Leaving out the energy of the electron's spin, a hydrogen atom in a weak uniform magnetic field $B$ has the energy $E_0-\tfrac12\xi B^2$, where $\xi$ is the magnetizability of the orbital motion. To calculate $\xi$, one must choose a gauge origin, the point where the vector potential is zero. Moving it a distance $d$ from the nucleus, perpendicular to the field, adds $-d^2/4$ to the diamagnetic part of $\xi$ (atomic units). The paramagnetic part must pay this back, and it does so through a sum over excited states. Here the sum is built up with the exact states of hydrogen, in order of their excitation energy $\Delta_n$.

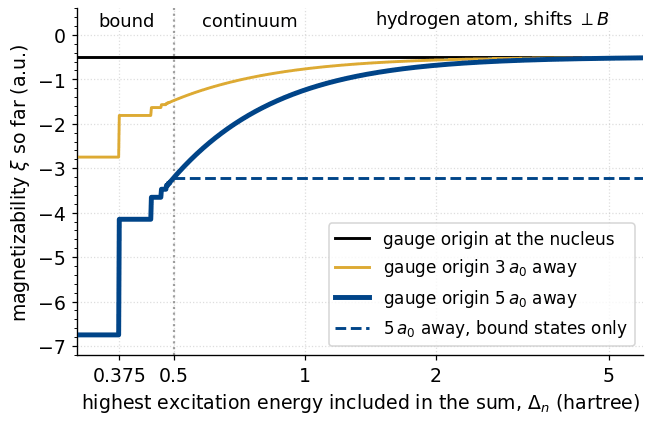

**Your task**

Three groups of states lift the thick blue curve:

- **A:** the level behind its tallest vertical step
- **B:** all the other bound levels together
- **C:** the ionized states

1. Name the level in A, including its orbital type.
2. Rank A, B and C by how much of the repayment each one supplies. Use only heights in the figure.

**Line of reasoning**

*Naming the level.* Hydrogen's excitation energies are $\Delta_n=\tfrac12(1-1/n^2)$. The tallest step stands at 0.375, which gives $n=2$. The next one, at $\tfrac12(1-\tfrac19)\approx0.444$, is $n=3$, and the rest crowd together below the dotted line.

The orbital type follows from symmetry. Moving the origin adds a term proportional to the electron's momentum along one direction, $p_u$, where $u$ is the coordinate perpendicular to both the field and the shift. Acting on the spherical 1s state, $p_u$ gives a function with one positive and one negative lobe along $u$. Only p states can match it, so A is 2p. The 2s state has the same energy but contributes nothing.

*Ranking the groups.* Each contribution is a height on the blue curve:

- A is the tall step itself, from about $-6.75$ to $-4.15$, or 2.6 units.
- B is the rise from the top of that step to the dashed line.
- C is the distance from the dashed line to the black line.

Read the level of the dashed line and take the two differences. The order is **C, A, B**, with C only narrowly ahead of A. The whole infinite ladder of levels above $n=2$ comes a distant third.

*Checking with the yellow curve.* If the ranking belongs to the atom, another origin should change only the scale. The debt grows as $d^2$, so the yellow heights should be $9/25$ of the blue ones. For the 2p step this predicts $2.6\times9/25\approx0.94$. Compare that with the yellow step at the same energy.

**What the dashed line teaches**

The dashed line includes every bound level, yet it stays far below the black one. Bound states alone are not a complete set, and the gap shows what the missing part costs.

Why are they so poor at this job? The response that repays the debt exactly has the shape $u\,\psi_0$, where $\psi_0\propto e^{-r}$ is the ground state and $r$ is the distance from the nucleus in bohr. This follows from the commutator of the Hamiltonian $H$ with position:

$$(H-E_0)\,u\,\psi_0=-i\,p_u\psi_0 .$$

Now compare two functions:

$$\text{needed: } u\,e^{-r}\qquad\qquad \text{2p: } u\,e^{-r/2}$$

They have the same angular shape, but 2p decays half as fast. The higher bound p states extend even farther out. To build the compact function from energy eigenstates, the sum has to draw on the continuum, and the blue curve is still climbing visibly beyond 1 hartree.

A basis set need not consist of energy eigenstates, however. Add the single function $u\,e^{-r}$ to the exact 1s state, and the repayment is complete for a shift that calls for this direction $u$. One function of the right size does what infinitely many bound states cannot.